\section{Phonon memory and the Brillouin gain of a racetrack}

A guide closed into a racetrack of round-trip length $L$ carries a pump mode, a counter-propagating Stokes mode and the travelling phonon mode that couples them. The resonant Brillouin gain coefficient of the guide is
\begin{equation}
G_B=\frac{4g_0^2L}{v_g^2\,\hbar\omega\,\Gamma}.
\label{eq:gain}
\end{equation}
Here $g_0$ is the vacuum coupling as an angular frequency, $\omega$ the pump angular frequency, $v_g$ the common optical group speed and $\Gamma$ the phonon energy decay rate. The coefficient is defined by the growth of Stokes power per unit length, $G_BPP_s$, at pump power $P$. One assumption behind \eqref{eq:gain} is that the phonon follows the optical beat without delay.

\subsection*{Where the assumption enters}

Let $a_p$, $a_s$ and $b$ be slowly varying mean amplitudes whose squared moduli count quanta. The interaction energy is $\hbar g_0(a_pa_s^*b^*+\text{c.c.})$. The premises are exact phase matching and resonance, amplitudes uniform around the loop, an undepleted pump with $a_p=\sqrt n$, and no noise. With Stokes energy loss rate $\kappa$ and $b^*=ic$, the equations of motion are
\begin{align}
\dot a_s&=-\tfrac{\kappa}{2}a_s+g_0\sqrt n\,c, \label{eq:stokes}\\
\dot c&=-\tfrac{\Gamma}{2}c+g_0\sqrt n\,a_s. \label{eq:phonon}
\end{align}
Once the initial phonon amplitude has decayed, \eqref{eq:phonon} gives
\begin{equation}
c(t)=g_0\sqrt n\int_0^\infty e^{-\Gamma\tau/2}\,a_s(t-\tau)\,d\tau .
\label{eq:memory}
\end{equation}
The assumption replaces $a_s(t-\tau)$ by $a_s(t)$. Then $c=2g_0\sqrt n\,a_s/\Gamma$, and \eqref{eq:stokes} gives the Stokes energy a stimulated gain rate
\begin{equation}
R_0=\frac{4g_0^2n}{\Gamma}.
\label{eq:rate}
\end{equation}
The circulating pump power is $P=n\hbar\omega v_g/L$, and Stokes energy covers a distance $v_g\,dt$ in time $dt$. Hence $R_0=v_gG_BP$, which is \eqref{eq:gain}.

The length drops out for a fixed cross-section. Each of the three normalised mode functions carries a factor $L^{-1/2}$, and the overlap integral along the guide supplies a factor $L$. Thus $g_0\propto L^{-1/2}$, and $g_0^2L$ is independent of $L$.

\subsection*{The first correction}

Now keep the delay. Let the Stokes energy vary as $e^{\lambda t}$, so that $a_s\propto e^{\lambda t/2}$. The integral in \eqref{eq:memory} becomes $2/(\Gamma+\lambda)$ times $a_s(t)$, and \eqref{eq:stokes} yields
\begin{equation}
(\lambda+\kappa)(\lambda+\Gamma)=\Gamma R_0 .
\label{eq:char}
\end{equation}
The larger root,
\begin{equation}
\lambda=\frac{-(\Gamma+\kappa)+\sqrt{(\Gamma-\kappa)^2+4\Gamma R_0}}{2},
\label{eq:root}
\end{equation}
governs the late evolution of a Stokes seed. It satisfies $\lambda+\Gamma>0$, so the integral converges.

The stimulated rate inferred from this evolution is $R=\lambda+\kappa$. It defines an apparent gain coefficient $G_{\mathrm{app}}=R/(v_gP)$. Equation \eqref{eq:char} then gives
\begin{equation}
\frac{G_{\mathrm{app}}}{G_B}=\frac{1}{1+\lambda/\Gamma}.
\label{eq:ratio}
\end{equation}
To lowest order in $1/\Gamma$ at fixed $R_0$ and $\kappa$, $\lambda=R_0-\kappa$. Therefore
\begin{equation}
\boxed{\;\frac{G_{\mathrm{app}}}{G_B}=1-\frac{R_0-\kappa}{\Gamma}+O(\Gamma^{-2})
=1-\frac{v_g(G_BP-\alpha)}{\Gamma}+O(\Gamma^{-2})\;}
\label{eq:correction}
\end{equation}
where $\alpha=\kappa/v_g$ is the Stokes power loss per unit length, averaged over the loop.

The sign follows from the memory in \eqref{eq:memory}. In a growing field the phonon responds to earlier, weaker Stokes light, so the apparent gain is below $G_B$. In a decaying field it responds to earlier, stronger light, and the apparent gain is above $G_B$. At threshold, $R_0=\kappa$ gives $\lambda=0$, and the correction vanishes to all orders. Under the stated premises, the threshold condition $G_BP=\alpha$ therefore determines $G_B$ without a memory correction.

The change of sign at threshold is seen when $G_{\mathrm{app}}/G_B$ is plotted against $R_0/\Gamma$, here from the full root \eqref{eq:root} and from the first-order formula \eqref{eq:correction}, with the loss rate held at $\kappa=\Gamma/4$. Both curves pass through 1 at $R_0=\kappa$, from above for a decaying field to below for a growing one. Above threshold the first-order line falls faster than the full result and so overstates the reduction.

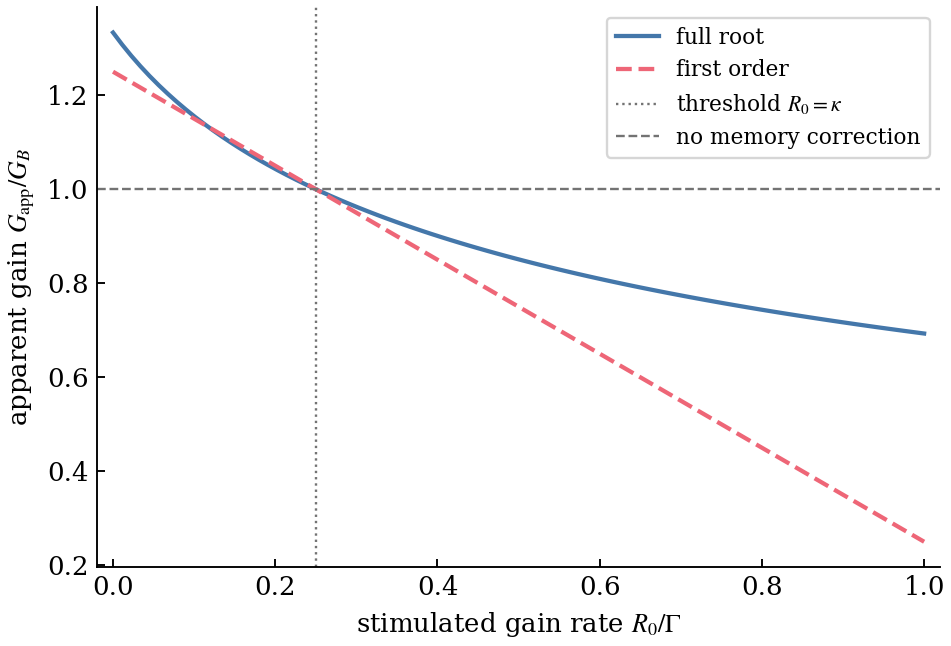

\subsection*{Size in a silicon nitride racetrack}

Consider a model of a silicon nitride racetrack clad in silica, with a phonon frequency of 11 GHz. The assumed optical parameters are a pump wavelength of 1550 nm, a group index of 2 and a circulating pump power of 2 W. The assumed rates are $g_0/2\pi=$ 400 Hz, $\Gamma/2\pi=$ 200 MHz and $\kappa/2\pi=$ 2 MHz.

Let the Stokes mode lie one free spectral range below the pump. With the common group speed, this fixes the length at $L=v_g/f=$ 13.6 mm, where $f$ is the phonon frequency. Equation \eqref{eq:gain} then gives
\begin{equation*}
G_B=\text{0.0951}\ \mathrm{W^{-1}\,m^{-1}},
\end{equation*}
and the undelayed gain rate is $R_0/2\pi=$ 4.54 MHz. This exceeds the loss rate, so the Stokes field grows.

The first-order term in \eqref{eq:correction} lowers the apparent gain by 1.27 percent. The full root \eqref{eq:root} lowers it by 1.23 percent. Using \eqref{eq:gain} without the memory correction to convert the observed growth into a coupling would underestimate $g_0^2$ by this latter fraction. Equation \eqref{eq:ratio} removes the error: multiplying $G_{\mathrm{app}}$ by $1+\lambda/\Gamma$ recovers $G_B$ for this three-mode model.